# Inferring the coupling of N 2s to Ga dangling bonds in GaP

A nitrogen atom on a phosphorus site in GaP has four Ga neighbours, each with one dangling bond pointing at it. The defect-molecule picture describes the fully symmetric states of this cluster by two coupled levels. Here the observable levels and orbital weights are given, and the energies and coupling behind them are to be found.

## The problem

Energies are one-electron energies measured from the valence band maximum. The conduction band minimum lies at the compiled gap of GaP, $E_g$ = 2.27 eV (300 K; Wing, 2021), which is held fixed. The readings below are made up for the exercise and rounded.

| Reading | Value | Standard error |
|---|---|---|
| Depth $d$ of the upper level below the conduction band minimum | 0.12 eV | 0.03 eV |
| Energy $E_-$ of the lower level | −11.8 eV | 0.1 eV |
| N 2s weight $w_u$ in the upper state | 0.13 | 0.01 |
| N 2s weight $w_l$ in the lower state | 0.88 | 0.01 |

Each state has been normalised within the space of the two symmetric orbitals defined below, so its two orbital weights add to one. The four errors are taken as independent.

**Find** the N 2s energy $E_i$, the energy $E_v$ of the symmetric dangling-bond combination, their coupling $U$, and the standard errors of all three. The subscript $v$ refers to the vacancy-like dangling bonds, not to the valence band edge. The N 2s orbital is taken to lie below the dangling-bond combination, $E_i<E_v$.

## Step 1: From five orbitals to two

Take the N 2s orbital $|i\rangle$ and four dangling bonds $|h_1\rangle,\dots,|h_4\rangle$ as real and orthonormal. The site is undistorted, with tetrahedral symmetry. Every dangling bond then has the same energy $\varepsilon$, every pair of them the same matrix element $t$, and each couples to N 2s by the same $b$.

The symmetric combination is

$$|v\rangle=\tfrac12\left(|h_1\rangle+|h_2\rangle+|h_3\rangle+|h_4\rangle\right).$$

Its energy and its coupling to N 2s are

$$E_v=\varepsilon+3t,\qquad U=\langle i|H|v\rangle=\tfrac12\cdot 4b=2b.$$

The three remaining combinations have coefficients that sum to zero. Their coupling to N 2s is $b$ times that sum, so it vanishes, and they stay at $\varepsilon-t$. The symmetric states therefore follow from

$$H=\begin{pmatrix}E_i & U\\ U & E_v\end{pmatrix}.$$

Reversing the sign of $|i\rangle$ reverses the sign of $U$ and leaves energies and weights unchanged. The convention here is $U>0$.

## Step 2: The forward model

Setting $\det(H-E)=0$ gives $(E-E_i)(E-E_v)=U^2$, with the solutions

$$E_\pm=\frac{E_i+E_v}{2}\pm\sqrt{\frac{(E_i-E_v)^2}{4}+U^2}.$$

Define the bare separation $\Delta=E_v-E_i>0$ and the observed splitting

$$S=E_+-E_-=\sqrt{\Delta^2+4U^2}.$$

Let $w$ be the N 2s weight in the upper state. The first row of the eigenvalue equation gives the coefficient ratio $c_v/c_i=(E_+-E_i)/U$. Normalisation then yields

$$w=\frac{U^2}{U^2+(E_+-E_i)^2}=\frac12\left(1-\frac{\Delta}{S}\right).$$

Since $\Delta>0$, $w$ is below one half. The two eigenvectors are orthonormal, so the N 2s weight in the lower state is $1-w$, which exceeds one half. The lower state is thus impurity-like, and it lies below $E_i$: it is the hyperdeep state. The upper state is mainly made of dangling bonds.

## Step 3: Inverting the model

A matrix is the sum of its eigenvalues times the projectors on its eigenvectors. With $U>0$ the upper eigenvector can be written $(\sqrt{w},\sqrt{1-w})$ and the lower one $(\sqrt{1-w},-\sqrt{w})$. Reading off the matrix elements of $H$ gives

$$E_i=wE_++(1-w)E_-,$$

$$E_v=(1-w)E_++wE_-,$$

$$U=S\sqrt{w(1-w)}.$$

Three numbers, $E_+$, $E_-$ and $w$, therefore fix the three parameters. The readings contain one number more, because the model requires $w_u+w_l=1$.

## Step 4: Using the redundant weight

Both $w_u$ and $1-w_l$ estimate $w$, with the same standard error $\sigma_0$. Least squares minimises $(w-w_u)^2+(w-1+w_l)^2$, whose minimum is the mean:

$$w=\frac{w_u+1-w_l}{2},\qquad \sigma_w=\frac{\sigma_0}{\sqrt2}.$$

The result is $w$ = 0.125 with $\sigma_w$ = 0.0071.

The sum $w_u+w_l$ differs from one by 0.01. The standard error of this sum is $\sqrt2\,\sigma_0$ = 0.014. The discrepancy is smaller than that, so the weights are compatible with two levels at this precision.

## Step 5: The parameters

The upper level is at $E_+=E_g-d$ = 2.15 eV, and the splitting is $S$ = 13.95 eV. The inversion formulas give

- $E_i$ = -10.06 eV,
- $E_v$ = 0.41 eV,
- $U$ = 4.61 eV.

The coupling to a single dangling bond is $b=U/2$ = 2.31 eV. The readings fix the combination $\varepsilon+3t$, but not $\varepsilon$ and $t$ separately, since the two-level matrix contains no other combination of them.

The coupling pushes the levels apart by equal amounts:

$$E_+-E_v=E_i-E_-=wS.$$

This shift is 1.74 eV. Diagonalising $H$ with the inferred parameters returns the two input energies.

## Step 6: How errors in the data carry through

Differentiating the inversion formulas gives, to first order,

$$\delta E_i=w\,\delta E_++(1-w)\,\delta E_-+S\,\delta w,$$

$$\delta E_v=(1-w)\,\delta E_++w\,\delta E_--S\,\delta w,$$

$$\delta U=\sqrt{w(1-w)}\,(\delta E_+-\delta E_-)+\frac{S(1-2w)}{2\sqrt{w(1-w)}}\,\delta w.$$

With the gap fixed, $E_+$ has the standard error of $d$. Call the errors of the two energies $\sigma_+$ and $\sigma_-$. Each table entry is the magnitude of a coefficient times the standard error of its source. Independent contributions add in quadrature.

| Source of error | in $E_i$ (eV) | in $E_v$ (eV) | in $U$ (eV) |
|---|---|---|---|
| Upper level, $\sigma_+$ | 0.004 | 0.026 | 0.010 |
| Lower level, $\sigma_-$ | 0.087 | 0.013 | 0.033 |
| N 2s weight, $\sigma_w$ | 0.099 | 0.099 | 0.112 |
| Total | 0.132 | 0.103 | 0.117 |

The weight is the largest source of error in every column. Halving $\sigma_w$ would lower the error of $U$ to 0.066 eV, whereas halving both energy errors would leave it at 0.113 eV. For this data set, a better projection improves $U$ more than better energies do.

The linear step can be checked directly. Evaluating $U$ at $w+\sigma_w$ and at $w-\sigma_w$ and taking half the difference gives 0.112 eV, to be compared with the weight entry in the last column.

The relative error of $U$ due to the weight is

$$\frac{1-2w}{2w(1-w)}\,\sigma_w,$$

which approaches $\sigma_w/(2w)$ for small $w$. At fixed $\sigma_w$, a weakly mixed impurity therefore yields a less certain coupling in relative terms.

A different choice of gap acts like an error in $E_+$. Raising $E_g$ by a small amount $\delta$ at fixed $d$, $E_-$ and $w$ raises $E_i$ by $w\delta$, $E_v$ by $(1-w)\delta$ and $U$ by $\sqrt{w(1-w)}\,\delta$.

### The errors of the two energies are correlated

The same $\delta w$ enters $E_i$ and $E_v$ with opposite signs. Their covariance is

$$\mathrm{cov}(E_i,E_v)=w(1-w)(\sigma_+^2+\sigma_-^2)-S^2\sigma_w^2,$$

which gives a correlation coefficient of -0.63. This matters for the bare separation $\Delta=S(1-2w)$, whose variance is

$$\sigma_\Delta^2=(1-2w)^2(\sigma_+^2+\sigma_-^2)+4S^2\sigma_w^2.$$

The result is $\Delta$ = 10.46 eV with a standard error of 0.21 eV. Adding the errors of $E_i$ and $E_v$ in quadrature as if they were independent would give 0.17 eV, which is too small.

## Step 7: What the far-level formulas would do

When $E_i$ lies far below $E_v$, meaning $U\ll\Delta$, expanding the square root gives

$$E_+\approx E_v+\frac{U^2}{\Delta},\qquad E_-\approx E_i-\frac{U^2}{\Delta},\qquad w\approx\frac{U^2}{\Delta^2}.$$

In the limit of large $\Delta$ at fixed $U$, the upper level tends to the dangling-bond energy and loses its N 2s weight.

For the inferred parameters $U/\Delta$ = 0.44. The formulas then predict an upward shift of 2.03 eV instead of 1.74 eV, and a weight of 0.194 instead of 0.125.

Inverting the data with these formulas carries the discrepancy into the coupling. They give $S=\Delta+2U^2/\Delta=\Delta(1+2w)$, hence

$$U_{\rm far}=\frac{S\sqrt w}{1+2w},\qquad \frac{U_{\rm far}}{U}=\frac{1}{(1+2w)\sqrt{1-w}}.$$

The square of the last denominator is $1+3w-4w^3$, which exceeds one for $0<w<\tfrac12$. The far-level inversion thus underestimates $U$ throughout this range. Here it gives 3.95 eV, which is 5.7 standard errors below the value from the full two-level formula. Smaller data errors would not remove this bias.

The plot below shows the coupling inferred with each formula as a function of $w$, with the splitting held at $S$ = 13.95 eV. The curves come together at small $w$ and separate as the weight grows, with the far-level result always the lower one. The vertical line marks the weight from the readings, $w$ = 0.125, where the gap between them is already clear.

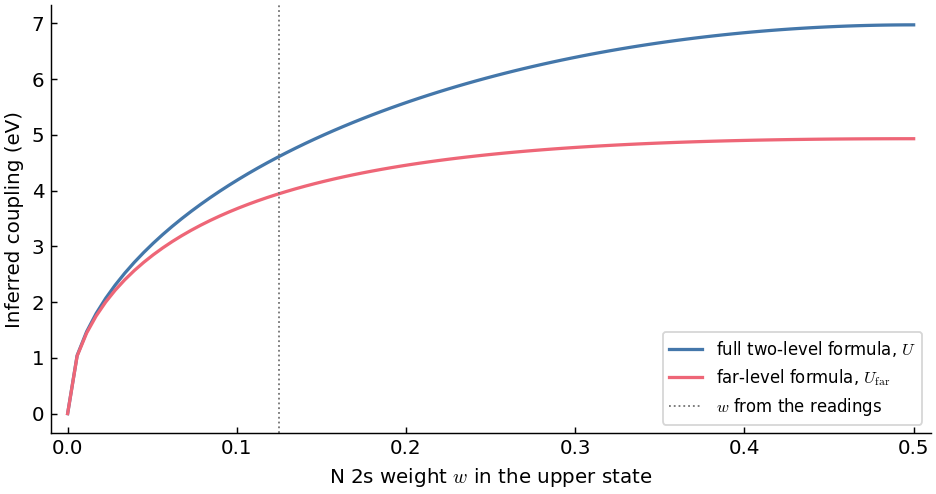

## Answer

| Parameter | Value (eV) | Standard error (eV) |
|---|---|---|
| $E_i$, N 2s orbital | -10.06 | 0.13 |
| $E_v$, symmetric Ga dangling bonds | 0.41 | 0.10 |
| $U$, coupling | 4.61 | 0.12 |

These are parameters of the two-level model for the made-up readings. They rest on orthonormal orbitals, an undistorted site, a fixed gap and independent data errors propagated to first order.